# Nickel accumulation time on a gold solderable finish

## 1. Premises and conventions

A gold film of thickness $L$ lies on a nickel-bearing layer. The coordinate $z$ runs from the nickel side, $z=0$, to the free gold surface, $z=L$. All amounts are counted per unit area of film.

1. Nickel crosses the film along grain boundaries alone. The grains neither carry nor absorb it.
2. The boundaries stand normal to the film and run through its full thickness. Each is a slab of width $d_b$. The boundary length per unit film area is $B$, with dimension 1/length, so the conducting cross-section per unit film area is $Bd_b$.
3. The nickel concentration in the boundary, $c_b(z,t)$, is a number per volume of boundary. It obeys Fick's law with a constant diffusivity $D_b$.
4. The underlying layer holds the boundary entrance at a constant concentration, $c_b(0,t)=c_0$.
5. Nickel that reaches the free surface stays in a surface layer of thickness $d_s$. Surface spreading is fast enough to keep the concentration there, $c_s(t)$, uniform over the film area.
6. Boundary and surface are in local equilibrium where they meet:
$$c_s(t)=m\,c_b(L,t),$$
with a constant ratio $m$.
7. At $t=0$ the surface is free of nickel.
8. Quasi-steady transport: at each instant the boundary profile is the steady one for the current end concentrations.

Premise 8 is used in Sections 2 to 4. Section 5 drops it and bounds the error it causes.

## 2. Flux through the boundaries

A steady profile with constant $D_b$ satisfies $\partial^2c_b/\partial z^2=0$, so it is linear. Its ends are $c_0$ at $z=0$ and, by premise 6, $c_s/m$ at $z=L$:
$$c_b(z,t)=c_0-\left(c_0-\frac{c_s(t)}{m}\right)\frac{z}{L}.$$

Fick's law gives the flux per unit boundary cross-section, $-D_b\,\partial c_b/\partial z$. Multiplication by the cross-section $Bd_b$ gives the number of nickel atoms arriving per unit film area and time:
$$J(t)=\frac{Bd_bD_b}{L}\left(c_0-\frac{c_s(t)}{m}\right).$$

The driving difference contains $c_s/m$, not $c_s$, because Fick's law compares concentrations within one phase, here the boundary.

## 3. Surface balance and its solution

The surface layer holds $N_s=d_sc_s$ atoms per unit film area. It loses none, so $\dot N_s=J$:
$$d_s\frac{dc_s}{dt}=\frac{Bd_bD_b}{L}\left(c_0-\frac{c_s}{m}\right).$$

The right side vanishes at $c_s=mc_0$, the surface concentration in equilibrium with the source. Define the fractional accumulation
$$f(t)=\frac{c_s(t)}{mc_0}.$$

Substitute $c_s=mc_0f$ and divide by $md_sc_0$:
$$\frac{df}{dt}=\frac{Bd_bD_b}{md_sL}\,(1-f)=\frac{1-f}{\tau},\qquad
\boxed{\tau=\frac{m\,d_s\,L}{B\,d_b\,D_b}}$$

Separate the variables and integrate from $f(0)=0$:
$$\int_0^{f}\frac{df'}{1-f'}=\frac{t}{\tau}
\quad\Longrightarrow\quad -\ln(1-f)=\frac{t}{\tau}.$$

Hence
$$\boxed{\frac{c_s(t)}{mc_0}=1-e^{-t/\tau}}$$

**Dimensions.** The numerator $md_sL$ is a length squared. In the denominator $Bd_b$ is a pure number and $D_b$ is a length squared per time. The quotient is a time.

**Structure.** The time is a capacity divided by a conductance. Per unit film area, the surface stores $md_s$ atoms per unit of boundary concentration, and the boundaries pass $Bd_bD_b/L$ atoms per unit time and unit of concentration difference.

## 4. Consequences

**Time to a chosen fraction.** Solving for $t$,
$$t_f=\tau\ln\frac{1}{1-f},\qquad t_{1/2}=\tau\ln2 .$$
At fixed $m$, $d_s$, $B$, $d_b$ and $D_b$, doubling the gold thickness doubles the time to every fraction.

**Time to a chosen amount.** The stored amount is
$$N_s(t)=md_sc_0\left(1-e^{-t/\tau}\right).$$
For $x\ge0$, $x-x^2/2\le1-e^{-x}\le x$. With $x=t/\tau$ and $md_sc_0/\tau=Bd_bD_bc_0/L$,
$$\frac{Bd_bD_bc_0}{L}\,t\left(1-\frac{t}{2\tau}\right)\le N_s(t)\le\frac{Bd_bD_bc_0}{L}\,t .$$
The leading term for $t\ll\tau$ contains neither $m$ nor $d_s$. A larger $m$ lengthens $\tau$ and raises the final amount in the same proportion, so the initial rate stays the same.

**Grain size.** Take square columnar grains of side $g$. Each has perimeter $4g$, shared with its neighbours, so $2g$ of boundary belongs to an area $g^2$:
$$B=\frac{2}{g},\qquad \tau=\frac{m\,d_s\,L\,g}{2\,d_b\,D_b}.$$

## 5. Transport without the quasi-steady premise

Drop premise 8 and let the boundaries, too, be free of nickel at $t=0$. Define the deficit
$$u(z,t)=1-\frac{c_b(z,t)}{c_0},\qquad u_L(t)=u(L,t)=1-f(t).$$

Fick's second law holds in the boundary. At the surface, the balance $d_s\dot c_s=-Bd_bD_b\,\partial c_b/\partial z$ with $c_s=mc_0(1-u_L)$ gives the end condition. Subscripts $t$ and $z$ denote derivatives:
$$u_t=D_bu_{zz},\qquad u(0,t)=0,\qquad \dot u_L=-\frac{L}{\tau}\,u_z(L,t),\qquad u(z,0)=1\ \ (0<z\le L).$$

One pure number compares the two stores of nickel:
$$\beta=\frac{Bd_bL}{md_s}=\frac{L^2}{D_b\tau}.$$
It is the amount in boundaries filled to $c_0$ divided by the amount in the surface layer at equilibrium.

### An energy identity

Let
$$E(t)=\frac12\int_0^Lu^2\,dz+\frac{D_b\tau}{2L}\,u_L^2 .$$
Differentiate, insert the equations and integrate by parts:
$$\dot E=D_bu_Lu_z(L,t)-D_b\int_0^Lu_z^2\,dz-D_bu_Lu_z(L,t)=-D_b\int_0^Lu_z^2\,dz .$$
The end terms cancel. This is the purpose of the weight $D_b\tau/L$.

### Order is preserved

Let $w$ satisfy the same diffusion equation and the same condition at $z=L$, with $w\ge0$ at $t=0$ and $w(0,t)\ge0$. Put $v=\max(-w,0)$, which vanishes at $z=0$. The calculation of the energy identity, applied where $w<0$, gives
$$\frac{d}{dt}\left[\frac12\int_0^Lv^2\,dz+\frac{D_b\tau}{2L}v_L^2\right]=-D_b\int_0^Lv_z^2\,dz\le0 .$$
The bracket starts at zero and cannot be negative, so it stays zero. Hence $w\ge0$ at all later times. Three choices of $w$ are used:

- $w=u$ gives $u\ge0$.
- $w=1-u$ gives $u\le1$.
- $w=u(z,t)-u(z,t+h)$ with $h>0$ starts from $1-u(z,h)\ge0$ and vanishes at $z=0$. Hence $u(z,t+h)\le u(z,t)$, and the deficit never rises with time.

### Lower bound on the deficit

Since $u_t\le0$, the diffusion equation gives $u_{zz}\le0$: the profile $u$ is concave in $z$. The end slope of a concave function does not exceed the slope of its chord. With $u(0,t)=0$,
$$u_z(L,t)\le\frac{u_L}{L}\quad\Longrightarrow\quad\dot u_L\ge-\frac{u_L}{\tau}.$$
Therefore $u_Le^{t/\tau}$ does not fall. From $u_L(0)=1$,
$$u_L(t)\ge e^{-t/\tau}.$$

The quasi-steady law is thus an upper bound on the surface nickel, and $t_f$ of Section 4 is a lower bound on the time to reach the fraction $f$.

### Upper bound on the deficit

Write $G=\int_0^Lu_z^2\,dz$. The Cauchy–Schwarz inequality gives
$$u(z,t)^2=\left(\int_0^zu_{z'}\,dz'\right)^2\le zG .$$
Integration over $z$ gives $\int_0^Lu^2dz\le L^2G/2$. Setting $z=L$ gives $u_L^2\le LG$. Both enter $E$:
$$E\le\frac12\left(\frac{L^2}{2}+D_b\tau\right)G .$$
Solve for $G$ and insert it in $\dot E=-D_bG$:
$$\dot E\le-\frac{2E}{T},\qquad T=\tau+\frac{L^2}{2D_b}=\tau\left(1+\frac{\beta}{2}\right).$$

The initial value is $E(0)=L/2+D_b\tau/(2L)$, and $E\ge D_b\tau u_L^2/(2L)$. Hence
$$u_L^2\le\frac{2L}{D_b\tau}E(0)\,e^{-2t/T}=(1+\beta)\,e^{-2t/T}.$$

The two bounds together read
$$\boxed{e^{-t/\tau}\le1-\frac{c_s(t)}{mc_0}\le\sqrt{1+\beta}\;e^{-t/T}}$$

For $\beta\to0$ at fixed $t/\tau$, the right side tends to the left side. The quasi-steady law is therefore the limit of the full solution when the boundaries store little nickel compared with the surface.

Solving each bound for the time to a fraction $f$ gives
$$\tau\ln\frac1{1-f}\le t_f^{\text{full}}\le T\left[\ln\frac1{1-f}+\frac12\ln(1+\beta)\right].$$

### Mean accumulation time

The time $T$ also has a direct meaning. Because $\dot u_L\le0$, the end condition gives $u_z(L,t)\ge0$. With concavity, $u$ does not fall towards the surface, so $0\le u\le u_L$. The upper bound on $u_L$ then makes
$$\vartheta(z)=\int_0^\infty u(z,t)\,dt$$
finite. Integrate the diffusion equation and the end condition over all time. In each, the deficit changes from 1 to 0:
$$-1=D_b\vartheta'',\qquad-1=-\frac L\tau\,\vartheta'(L),\qquad\vartheta(0)=0 .$$
The first two conditions give
$$\vartheta'(z)=\frac\tau L+\frac{L-z}{D_b}.$$
Integration from $0$ to $L$ yields
$$\int_0^\infty\left(1-\frac{c_s}{mc_0}\right)dt=\vartheta(L)=\tau+\frac{L^2}{2D_b}=T .$$
In the quasi-steady law the same integral equals $\tau$. Filling the boundaries adds $L^2/(2D_b)$ to the mean accumulation time.

## 6. Numerical illustration

Take an immersion gold film 50 nm thick on nickel-phosphorus, stored at 298.15 K for 30 days. The grains are modelled as square columns. The following parameters are assumed for this model:

| Assumed parameter | Value |
|---|---|
| Grain side $g$ | 50 nm |
| Boundary width $d_b$ | 0.5 nm |
| Surface layer thickness $d_s$ | 0.3 nm |
| Equilibrium ratio $m$ | 50 |
| Boundary diffusivity $D_b$ at the storage temperature | 10⁻¹⁶ cm²/s |

The temperature enters through the assumed $D_b$ and $m$.

**Boundary length.** $B=2/g=$ 0.0400 nm⁻¹.

**Accumulation time.**
$$\tau=\frac{md_sL}{Bd_bD_b}$$
gives 3.75 × 10⁶ s, or 43.4 days.

**Surface nickel after storage.** The quasi-steady law gives $c_s/(mc_0)=1-e^{-t/\tau}=$ 0.499.

**Error of the quasi-steady premise.** The storage ratio is $\beta=$ 0.0667, and the mean accumulation time is $T=$ 44.8 days. The bounds of Section 5 place the fraction for the full transport problem between 0.471 and 0.499.

**Half accumulation.** The quasi-steady time is $\tau\ln2=$ 30.1 days. For the full transport problem the time lies between this value and 32.5 days.

These times belong to the model with the assumed parameters. Since $\tau\propto m/D_b$, a tenfold smaller $D_b$ at the same $m$ makes $\tau$ tenfold longer.

The quasi-steady time to half accumulation is compared with the time for the full transport problem and its upper bound as the gold thickness $L$ varies, at fixed $g=$ 50 nm, $d_b=$ 0.5 nm, $d_s=$ 0.3 nm, $m=$ 50 and $D_b=$ 10⁻¹⁶ cm²/s. The quasi-steady time is proportional to $L$. The full time rises increasingly above it in thicker films, where the storage ratio $\beta\propto L$ is larger.

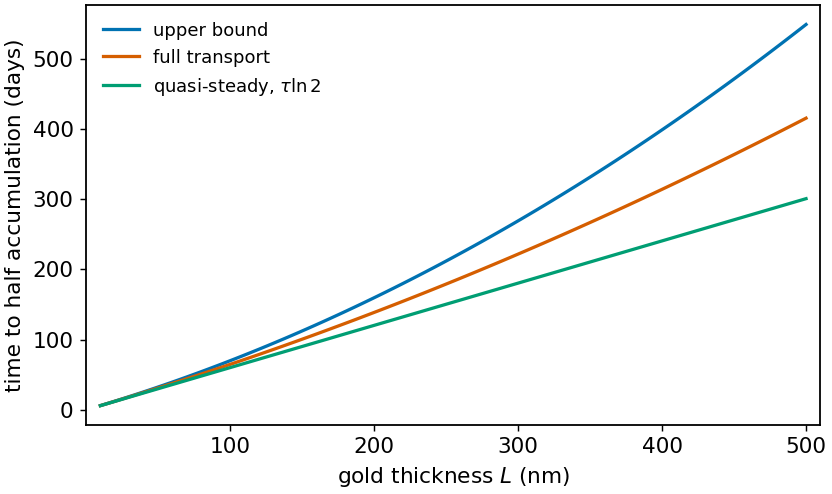

